\section*{Mutual partial inductance of two equal parallel segments}

\subsection*{Definition, geometry and claim}

I model two through-silicon vias as straight filaments along their axes. Both have length $l$, their ends are level, and the axes are a distance $d>0$ apart. Via 1 carries a current $I$, uniform along its length, in the $+z$ direction. The permeability is $\mu_0$ everywhere. I use SI units throughout.

For two closed filamentary loops built from straight segments, Neumann's formula gives the mutual inductance as a double sum over pairs of segments. One term of that sum is the mutual partial inductance of the pair:
\begin{equation}
M=\frac{\mu_0}{4\pi}\int_1\!\int_2\frac{d\mathbf l_1\cdot d\mathbf l_2}{R},
\label{eq:def}
\end{equation}
where $R$ is the distance between the two line elements. I take both reference directions along $+z$. Reversing one of them changes the sign of $M$.

An equivalent reading uses the vector potential of via 1,
\begin{equation}
\mathbf A(\mathbf r)=\hat{\mathbf z}\,\frac{\mu_0 I}{4\pi}\int_0^l\frac{dz'}{R},
\qquad
M=\frac1I\int_2\mathbf A\cdot d\mathbf l_2 .
\label{eq:A}
\end{equation}

The claim is
\begin{equation}
M(l,d)=\frac{\mu_0 l}{2\pi}\left[\mathrm{arsinh}\frac{l}{d}-\sqrt{1+\frac{d^2}{l^2}}+\frac{d}{l}\right].
\label{eq:result}
\end{equation}
I derive it first by reducing the double integral, without any magnetic field. Then I derive it from the Biot--Savart field, by counting flux through a strip.

\subsection*{Route A: the double integral}

Let $z'$ run along via 1 and $z$ along via 2. The line elements are parallel, so their scalar product is $dz\,dz'$, and
\begin{equation}
M=\frac{\mu_0}{4\pi}\int_0^l\!\int_0^l\frac{dz\,dz'}{\sqrt{(z-z')^2+d^2}} .
\label{eq:neumann}
\end{equation}

The integrand depends on $|z-z'|$ alone. I cut the square of integration along its diagonal. Exchanging $z$ and $z'$ maps one triangle onto the other and leaves the integrand unchanged, so the integral is twice that over the triangle $z>z'$.

In this triangle I replace $z$ by $u=z-z'$ at fixed $z'$. The Jacobian is 1. For a given $u$ between 0 and $l$, the condition $z'+u\le l$ restricts $z'$ to the interval from 0 to $l-u$. The integration over $z'$ therefore gives the factor $l-u$:
\begin{equation}
M=\frac{\mu_0}{2\pi}\int_0^l\frac{l-u}{\sqrt{u^2+d^2}}\,du .
\label{eq:single}
\end{equation}
The weight $l-u$ is the length over which one via overlaps the other after a shift by $u$.

The two parts are elementary:
\begin{equation}
\int_0^l\frac{l\,du}{\sqrt{u^2+d^2}}=l\,\mathrm{arsinh}\frac ld,
\qquad
\int_0^l\frac{u\,du}{\sqrt{u^2+d^2}}=\sqrt{l^2+d^2}-d .
\label{eq:parts}
\end{equation}
Subtracting the second from the first gives
\begin{equation}
M=\frac{\mu_0}{2\pi}\left[l\,\mathrm{arsinh}\frac ld-\sqrt{l^2+d^2}+d\right].
\label{eq:resultA}
\end{equation}
Taking $l$ out of the bracket gives (\ref{eq:result}).

\subsection*{Route B: flux through a strip}

I now put via 1 on the axis of cylindrical coordinates $(\rho,\varphi,z)$, from $z=0$ to $z=l$. Via 2 lies at $\rho=d$. The strip $S$ lies in the half-plane that contains both vias. It covers $0\le z\le l$ and $d\le\rho\le P$, and I let $P\to\infty$ at the end.

\paragraph{Why this flux gives $M$.} I take the normal of $S$ along $\hat{\boldsymbol\varphi}=\hat{\mathbf z}\times\hat{\boldsymbol\rho}$. The matching boundary path runs up via 2, outward along the top edge, down the far edge and inward along the bottom edge. The potential in (\ref{eq:A}) points along $z$, so the top and bottom edges contribute nothing. Stokes' theorem leaves
\begin{equation}
\Phi_P=\int_0^l A_z(d,z)\,dz-\int_0^l A_z(P,z)\,dz .
\label{eq:stokes}
\end{equation}
On the far edge every $R$ is at least $P$. The second integral is therefore at most $\mu_0 I l^2/(4\pi P)$, which tends to zero. Hence $M=\Phi/I$, with $\Phi$ the limit of $\Phi_P$.

\paragraph{The field of one via.} In the Biot--Savart law the source element is $dz'\,\hat{\mathbf z}$, and the vector from source to field point is $\rho\hat{\boldsymbol\rho}+(z-z')\hat{\mathbf z}$. Their cross product is $\rho\,dz'\,\hat{\boldsymbol\varphi}$, so
\begin{equation}
B_\varphi(\rho,z)=\frac{\mu_0 I}{4\pi}\int_0^l\frac{\rho\,dz'}{\left[\rho^2+(z-z')^2\right]^{3/2}} .
\label{eq:bs}
\end{equation}
This equals $-\partial A_z/\partial\rho$ for the potential in (\ref{eq:A}), as the use of Stokes' theorem requires.

With $s=z'-z$ an antiderivative of the integrand is $s/(\rho\sqrt{s^2+\rho^2})$. The limits are $s=-z$ and $s=l-z$, which gives
\begin{equation}
B_\varphi=\frac{\mu_0 I}{4\pi\rho}\left[\frac{z}{\sqrt{z^2+\rho^2}}+\frac{l-z}{\sqrt{(l-z)^2+\rho^2}}\right].
\label{eq:field}
\end{equation}

\paragraph{Integration along the via.} The substitution $z\to l-z$ exchanges the two terms, so they have equal integrals over $0\le z\le l$. Each integral is $\sqrt{l^2+\rho^2}-\rho$. Therefore
\begin{equation}
\int_0^l B_\varphi\,dz=\frac{\mu_0 I}{2\pi}\,\frac{\sqrt{l^2+\rho^2}-\rho}{\rho}
=\frac{\mu_0 I}{2\pi}\,\frac{l^2}{\rho\left(\sqrt{l^2+\rho^2}+\rho\right)} .
\label{eq:line}
\end{equation}
The last form is smaller than $\mu_0 I l^2/(4\pi\rho^2)$, so the integral out to infinity converges.

\paragraph{Integration away from the via.} To find the antiderivative I split
\begin{equation}
\frac{\sqrt{l^2+\rho^2}}{\rho}=\frac{l^2}{\rho\sqrt{l^2+\rho^2}}+\frac{\rho}{\sqrt{l^2+\rho^2}} .
\label{eq:split}
\end{equation}
The derivative of $\mathrm{arsinh}(l/\rho)$ is $-l/(\rho\sqrt{l^2+\rho^2})$. The first term therefore integrates to $-l\,\mathrm{arsinh}(l/\rho)$ and the second to $\sqrt{l^2+\rho^2}$. Including the $-1$ from (\ref{eq:line}), I obtain
\begin{equation}
G(\rho)=\sqrt{l^2+\rho^2}-\rho-l\,\mathrm{arsinh}\frac l\rho .
\label{eq:G}
\end{equation}
As $\rho\to\infty$, the difference $\sqrt{l^2+\rho^2}-\rho$ and the term $\mathrm{arsinh}(l/\rho)$ both tend to zero. Thus $G(\infty)=0$, and
\begin{equation}
M=\frac{\Phi}{I}=-\frac{\mu_0}{2\pi}G(d)
=\frac{\mu_0}{2\pi}\left[l\,\mathrm{arsinh}\frac ld-\sqrt{l^2+d^2}+d\right].
\label{eq:resultB}
\end{equation}
This is (\ref{eq:resultA}) again, and so (\ref{eq:result}).

\subsection*{Two limits}

For vias far apart I expand (\ref{eq:result}) in $l/d$:
\begin{equation}
M=\frac{\mu_0 l^2}{4\pi d}\left[1-\frac{l^2}{12d^2}+\dots\right].
\label{eq:far}
\end{equation}
The leading term is what (\ref{eq:neumann}) gives when $R$ is replaced by $d$. For close vias I expand in $d/l$:
\begin{equation}
M=\frac{\mu_0 l}{2\pi}\left[\ln\frac{2l}{d}-1+\frac dl-\frac{d^2}{4l^2}+\dots\right].
\label{eq:near}
\end{equation}
The logarithm contains $l$, so $M/l$ does not settle to a constant as the vias are made longer at fixed spacing.

Both approximations lie above the full result, and each approaches it at its own end of the range. The figure shows $M$ in units of $\mu_0 l/(2\pi)$ against $d/l$, with (\ref{eq:far}) cut after its leading term and (\ref{eq:near}) after the term $d/l$. In these units the curves hold for any length $l$.

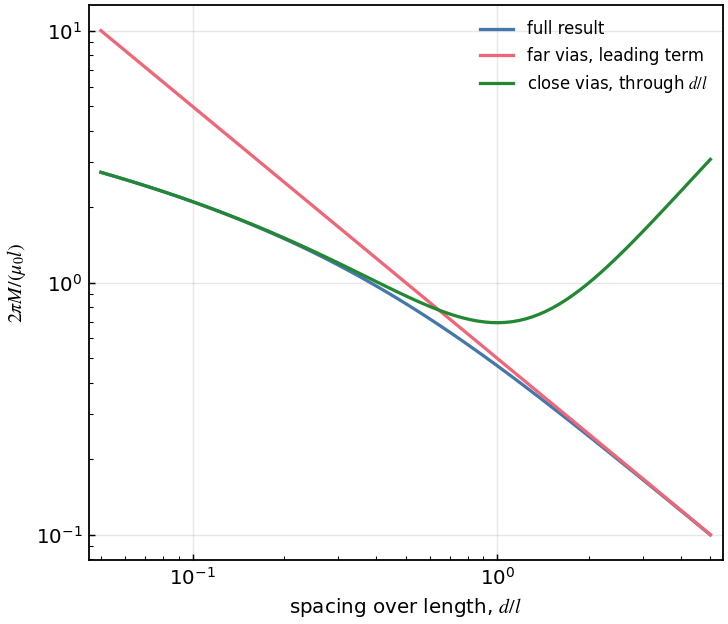

\subsection*{Numbers for the via pair}

I take $l=$ 100 $\mu$m and $d=$ 40 $\mu$m. Equation (\ref{eq:result}) gives $M=$ 19.40 pH. Numerical integration of (\ref{eq:neumann}) gives 19.40 pH, and numerical integration of (\ref{eq:line}) from $d$ to infinity gives 19.40 pH.

\paragraph{Sensitivity to spacing.} Moving via 2 outward removes a thin slice of flux from the strip. From (\ref{eq:line}),
\begin{equation}
\frac{\partial M}{\partial d}=-\frac{\mu_0}{2\pi}\,\frac{\sqrt{l^2+d^2}-d}{d}<0 .
\label{eq:slope}
\end{equation}
Here $M$ falls at a rate of 0.339 pH per $\mu$m of added spacing.

\paragraph{A victim loop.} Let a rectangular loop consist of via 2 at $d$, a third equal via at $d_2=$ 80 $\mu$m from via 1 in the same plane, and two straight leads along $\hat{\boldsymbol\rho}$ that join their ends. The leads are perpendicular to via 1 and have no mutual partial inductance with it. The flux that via 1 sends through the loop is therefore
\begin{equation}
\Phi_{\rm loop}=I\left[M(l,d)-M(l,d_2)\right].
\label{eq:loop}
\end{equation}
With $M(l,d_2)=$ 11.3 pH the bracket is 8.06 pH. For a sinusoidal current of amplitude 10 mA at 10 GHz, this flux induces a voltage of amplitude 5.07 mV around the loop. The remaining conductors of the aggressor circuit add their own terms, each of the form (\ref{eq:def}).

\paragraph{Where the coupling sits.} I cut both vias at half height. Each pair of facing halves contributes $M(l/2,d)$. Equation (\ref{eq:result}) scales as a length when $l$ and $d$ are scaled together, so $2M(l/2,d)=M(l,2d)$. The two diagonal pairs, upper half with lower half, must supply the rest, $M(l,d)-M(l,2d)$. Since $d_2=2d$ here, that rest is again 8.06 pH out of 19.4 pH. Adding up the inductances of facing slices alone would lose this part.

\subsection*{What each route assumes}

\paragraph{Shared premises.} Both routes use filaments, a current uniform along each via, level ends, equal lengths, uniform permeability $\mu_0$ and no retardation. Both also use the particular potential (\ref{eq:A}). Adding a gradient $\nabla\chi$ to $\mathbf A$ would leave $\mathbf B$ unchanged but would change the line integral along via 2 by the difference of $\chi$ between its ends. Around a closed loop these differences cancel. A partial inductance thus depends on the convention (\ref{eq:A}), while the loop inductance assembled from such terms does not.

\paragraph{Route A.} This route needs the definition (\ref{eq:def}) and a kernel that depends on $|z-z'|$ alone. The equal lengths and level ends enter through the square domain, which produces the weight $l-u$. It needs no surface, no field and no condition at infinity.

\paragraph{Route B.} This route needs the Biot--Savart field of an open segment, a strip whose top and bottom edges are perpendicular to $\mathbf A$, and a potential that vanishes on the far edge. The finite length of via 1 is essential. If I replaced (\ref{eq:field}) by the field $\mu_0I/(2\pi\rho)$ of an infinite line, the flux through the strip would diverge logarithmically.

The open segment also leaves a trace in the potential. Differentiating (\ref{eq:A}) gives
\begin{equation}
\nabla\cdot\mathbf A=\frac{\mu_0 I}{4\pi}\left(\frac1{R_0}-\frac1{R_l}\right),
\label{eq:div}
\end{equation}
where $R_0$ and $R_l$ are the distances from the field point to the lower and upper end of via 1. In a closed chain of segments each junction is the end of one segment and the start of the next, so these terms cancel in the sum.

\paragraph{Testing the filament premise.} Suppose each via is a round cylinder of radius $a=$ 2.5 $\mu$m, with axial current density that has one sign and does not vary along $z$. I divide each current into parallel filaments. By linearity, $M$ is then the average of (\ref{eq:result}) over pairs of filaments, weighted by their shares of the currents. Their spacings lie between $d-2a$ and $d+2a$, and (\ref{eq:slope}) shows that $M$ decreases with spacing. Hence
\begin{equation}
M(l,d+2a)\le M_{\rm cyl}\le M(l,d-2a),
\label{eq:bracket}
\end{equation}
which here means between 17.8 pH and 21.3 pH. The bracket holds for any current distribution that meets these conditions.

\paragraph{Testing the static premise.} I now treat the surroundings as uniform, lossless silicon at 300 K, with the compiled static dielectric constant $\varepsilon_r=$ 11.7 (Ioffe Institute) assumed to apply at 10 GHz. The current keeps the same phase along each via. In the Lorenz gauge, the part of the potential in phase with the current has the kernel $\cos(kR)/R$ in place of $1/R$, with $k=2\pi f\sqrt{\varepsilon_r}/c$. Let $M_f$ be the resulting inductance. From $0\le1-\cos x\le x^2/2$ and $R^2\le l^2+d^2$ I get
\begin{equation}
0\le\frac{M-M_f}{M}\le\frac{k^2(l^2+d^2)}{2} .
\label{eq:ret}
\end{equation}
The right-hand side is 0.298\%. Within this model, retardation therefore lowers the inductance of the via pair by less than one percent at this frequency.